# Thickness and surface step of a synthesised buried compound

Dear colleague,

The cobalt retained in your silicon fixes the thickness of a fully formed CoSi₂ layer, and the silicon inventory then fixes the height of the surface. Both results follow from counting atoms in one column of the wafer. I write the count for a general compound $\mathrm{X}_m\mathrm{H}_s$, in which X is the implanted element and H the host element. For CoSi₂ this means $m=1$ and $s=2$.

The result to be derived is

$$t=\frac{\Phi}{mN_c},\qquad h=t\left(1-\frac{sN_c}{N_h}\right),$$

where $t$ is the thickness of the compound layer and $h$ is the displacement of the surface. I count $h$ as positive outward, so a negative $h$ is a depression.

## Premises and conventions

Take a column of cross-section $A$ perpendicular to the wafer. The coordinate $z$ points outward, and the surface lies at $z=0$ before implantation and at $z=h$ afterwards. The column ends below at a plane $z=-D$, which is at rest and lies deeper than any implanted atom and any compound.

Three densities enter:

- $\Phi$ is the number of implanted atoms retained per unit area.
- $N_c$ is the number of formula units per unit volume of the compound. It refers to the compound as it sits in the wafer, with whatever elastic strain it carries there.
- $N_h$ is the number of host atoms per unit volume of the host.

The premises are these:

1. Before implantation the column is pure host of density $N_h$.
2. The column keeps its cross-section, and no atoms cross its side walls or its lower plane. A change of volume therefore appears as a change of height.
3. The yield is full: every retained implanted atom sits in the compound, at the composition $m:s$.
4. Whatever is not compound is host at its initial density $N_h$, and there are no voids.
5. No host atoms are lost from the surface.
6. The surface is flat across the column.

Premises 3 and 5 are relaxed later, one at a time.

## Composition at a given height

The compound need not form a closed layer at first. Let $f(z)$ be the fraction of the cross-section at height $z$ that is occupied by compound, so that $0\le f\le 1$. By premise 4 the remaining fraction $1-f$ is host.

A unit volume of compound holds $mN_c$ implanted atoms and $sN_c$ host atoms. Averaged over the cross-section, the atomic densities at height $z$ are therefore

$$n_X(z)=mN_c\,f(z),$$

$$n_H(z)=sN_c\,f(z)+N_h\,[1-f(z)].$$

The first expression has no host term because premise 3 leaves no implanted atom outside the compound. The second has two terms because host atoms occur in both phases.

## The balance of implanted atoms

Define the compound volume per unit area,

$$T=\int_{-D}^{h} f(z)\,dz .$$

It has the dimension of a length. Integrating $n_X$ over the column must return the retained fluence:

$$\Phi=\int_{-D}^{h} n_X\,dz=mN_c\,T .$$

Division by $mN_c$ gives

$$T=\frac{\Phi}{mN_c}.$$

In a closed layer with flat interfaces, $f=1$ over a thickness $t$ and $f=0$ elsewhere. The integral is then $T=t$, which proves the thickness formula.

## The balance of host atoms

Before implantation the column holds $N_hD$ host atoms per unit area. Afterwards it holds

$$\int_{-D}^{h} n_H\,dz=sN_c\,T+N_h\,(D+h-T).$$

The bracket is the total height $D+h$ less the part $T$ taken up by compound. Premises 2 and 5 make the two inventories equal:

$$N_hD=sN_cT+N_hD+N_hh-N_hT .$$

The term $N_hD$ cancels, so the choice of the lower plane drops out. What remains is

$$N_hh=N_hT-sN_cT .$$

Division by $N_h$ gives

$$h=T\left(1-\frac{sN_c}{N_h}\right).$$

With $T=t$ this is the surface step of the closed layer.

The function $f(z)$ entered through its integral $T$ alone. Two states with the same retained fluence, the same densities and full yield therefore have the same $h$, whether the compound is dispersed or closed.

A band of precipitates shows this explicitly. Let the band begin at $z_1$, have width $w$ and follow

$$f(z)=f_0\sin^2\frac{\pi(z-z_1)}{w},\qquad z_1\le z\le z_1+w,$$

with $0<f_0\le1$. Since the mean of $\sin^2$ over this interval is $1/2$, the compound volume per unit area is $T=f_0w/2$. If the band coalesces into a closed layer without loss of atoms, the layer has thickness $t=f_0w/2$, at most half the width of the band. The surface stays where it was.

## The step as an exchange of thicknesses

The layer contains $sN_ct$ host atoms per unit area. In the pure host these atoms occupied a thickness

$$t_h=\frac{sN_ct}{N_h}=\frac{s\,\Phi}{m\,N_h}.$$

The compound density has cancelled in the last form, so the consumed host thickness follows from the fluence, the composition and the host density. The step is the difference between what is formed and what is consumed:

$$h=t-t_h=\frac{\Phi}{m}\left(\frac{1}{N_c}-\frac{s}{N_h}\right).$$

The bracket is the volume of one formula unit less the volume of its $s$ host atoms in the pure host. No volume of elemental cobalt is subtracted, because the implanted atoms come from outside the column.

Write $r=sN_c/N_h$ for the ratio of the host-atom density inside the compound to that in the pure host. Then $h=t(1-r)$, and three cases follow:

- For $r<1$ the surface rises.
- For $r=1$ it stays at its initial height.
- For $r>1$ it sinks, although atoms have been added to the column.

In the third case the compound packs the host atoms more densely than the host does, and the implanted atoms fit into less than the volume that this frees.

## Where the buried interfaces lie

Let $d$ be the thickness of the host cap above the closed layer, and let $b$ be the depth of the lower interface below the initial surface. The column below that interface is pure host of height $D-b$. The host balance then reads

$$N_hD=N_h(D-b)+sN_ct+N_hd .$$

Solving for $b$ gives

$$b=d+\frac{sN_ct}{N_h}=d+t_h .$$

The final surface lies at $z=-b+t+d$. Inserting $b$ gives $t-t_h$, which is $h$ again. A measured cap thickness thus refers to the final surface, and adding $t_h$ converts it into the depth of the lower interface below the initial surface.

## If host atoms are lost

Now relax premise 5. Let $\ell$ host atoms leave the surface for each implanted atom retained, while some host cap remains. The column then contains $N_hD-\ell\Phi$ host atoms per unit area. With $h_\ell$ for the new surface position, the balance becomes

$$N_hD-\ell\Phi=sN_ct+N_h(D+h_\ell-t).$$

Solving for $h_\ell$ gives

$$h_\ell=h-\frac{\ell\,\Phi}{N_h}.$$

The thickness $t$ is unchanged at fixed $\Phi$, because $\Phi$ counts retained atoms. If $h_\ell$ is measured and the densities are known, the same relation yields the loss:

$$\ell=\frac{N_h\,(h-h_\ell)}{\Phi}.$$

For $r>1$ there is a loss that makes the depression twice as deep. It satisfies $\ell\Phi/N_h=-h$. Inserting $h$ in its fluence form gives

$$\ell_2=\frac{1}{m}\left(s-\frac{N_h}{N_c}\right).$$

The fluence has cancelled. When $N_h/N_c$ is close to $s$, a small loss per implanted atom is enough to double the depression.

## If conversion is incomplete

Next restore premise 5 and relax premise 3. Let a fraction $y$ of the retained implanted atoms sit in the compound. The rest are dissolved in the host, and each of them adds a volume $v$ to it at a fixed number of host atoms. I take $v$ as independent of concentration.

The compound layer now has the thickness

$$t_y=\frac{y\,\Phi}{mN_c},$$

and it binds $sy\Phi/m$ host atoms per unit area. The total height of the column is the sum of three parts, namely free host, compound and the volume added by dissolved atoms:

$$D+h_y=\left(D-\frac{sy\Phi}{mN_h}\right)+\frac{y\Phi}{mN_c}+(1-y)\,\Phi v .$$

Cancelling $D$ and collecting the terms in $y$ gives

$$h_y=y\,h+(1-y)\,\Phi v .$$

At $y=1$ the full-yield step returns. The derivative with respect to $y$ is $h-\Phi v$. If $h<0$ and $v\ge0$, this derivative is negative, and the surface sinks as conversion proceeds.

## How the densities control the step

The full-yield step is a difference of two thicknesses, so its relative sensitivity can be large. Differentiating the fluence form at fixed $\Phi$ and $N_h$ gives

$$\frac{\partial h}{\partial N_c}=-\frac{\Phi}{mN_c^2}=-\frac{t}{N_c}.$$

Multiplying by $N_c/h$ and using $h=t(1-r)$ gives

$$\frac{N_c}{h}\frac{\partial h}{\partial N_c}=-\frac{1}{1-r}.$$

The same steps for the host density give

$$\frac{N_h}{h}\frac{\partial h}{\partial N_h}=\frac{r}{1-r}.$$

The two sensitivities add up to $-1$, as they must: scaling both densities by a common factor leaves $r$ unchanged and divides $t$ by that factor. Each of them separately diverges as $r$ approaches 1. The thickness has no such amplification, since $t$ is inversely proportional to $N_c$.

## Numerical illustration: CoSi₂ in silicon

Take a retained cobalt fluence of 2 × 10¹⁷ $\mathrm{cm^{-2}}$, full yield and no loss of silicon. The model uses an assumed host density $N_h$ = 5 × 10²² $\mathrm{cm^{-3}}$ and an assumed formula density $N_c$ = 2.6 × 10²² $\mathrm{cm^{-3}}$. The composition is $m=1$, $s=2$, and the silicon cap over the finished layer is 70 nm thick. The numbers below are results of this model.

The layer thickness is

$t=\Phi/N_c$ = 76.9 nm.

The silicon consumed had the thickness

$t_h=2\Phi/N_h$ = 80 nm.

The density ratio is $r=2N_c/N_h$ = 1.04, which exceeds 1. The surface displacement is therefore negative:

$h=t(1-r)$ = −3.08 nm.

The surface sinks by 3.08 nm relative to a neighbouring area that was masked and has kept its initial height. The lower interface of the silicide lies $b=d+t_h$ = 150 nm below the initial surface.

The sign rests on the two assumed densities. With $N_h$ held fixed, the step vanishes at $N_c=N_h/2$ = 2.50 × 10²² $\mathrm{cm^{-3}}$ and is a rise below that value. At the assumed densities the relative sensitivity of $h$ to $N_c$ is $-1/(1-r)$ = 25. To first order, a given small fractional change in $N_c$ thus changes $h$ by that many times the same fraction.

The thickness $t$ of silicide formed is compared with the thickness $t_h$ of silicon consumed as $N_c$ varies, for full yield and no silicon loss, with $\Phi$ = 2 × 10¹⁷ $\mathrm{cm^{-2}}$ and $N_h$ = 5 × 10²² $\mathrm{cm^{-3}}$ held fixed. The vertical gap $t-t_h$ is the step $h$: a rise to the left of the crossing and a depression to its right. The assumed $N_c$ lies just to the right, where the gap is small compared with either thickness.

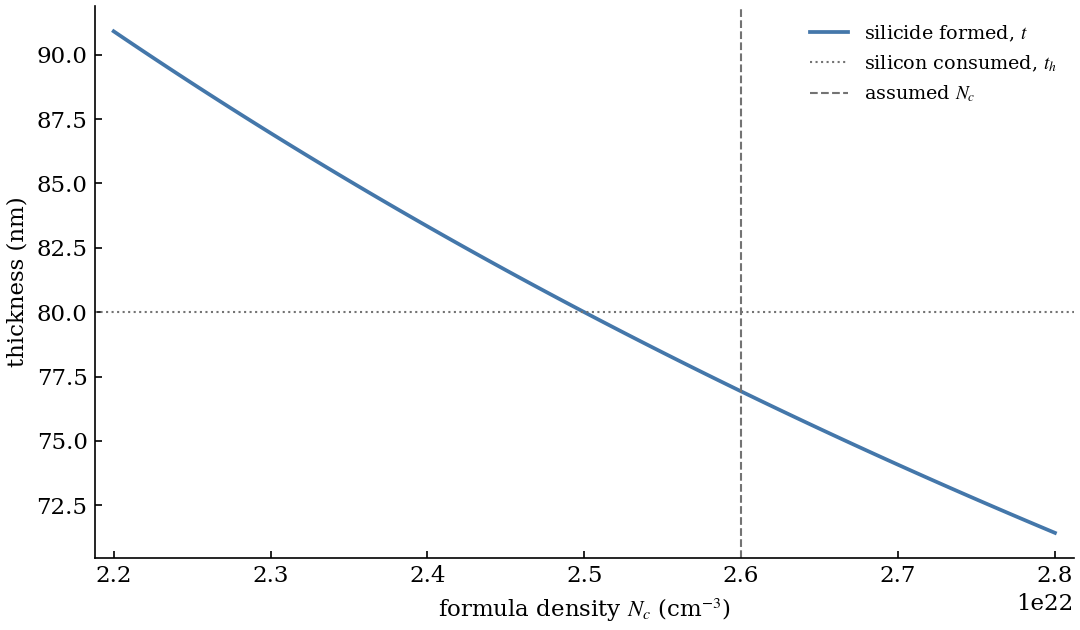

Lost silicon matters on the same scale. A loss of $\ell_2$ = 0.0769 silicon atoms per retained cobalt atom doubles the depression to 6.15 nm, while the silicide thickness remains 76.9 nm. To infer the silicide thickness from the retained fluence you need $N_c$; to infer it from the surface step you need both densities and the silicon loss as well.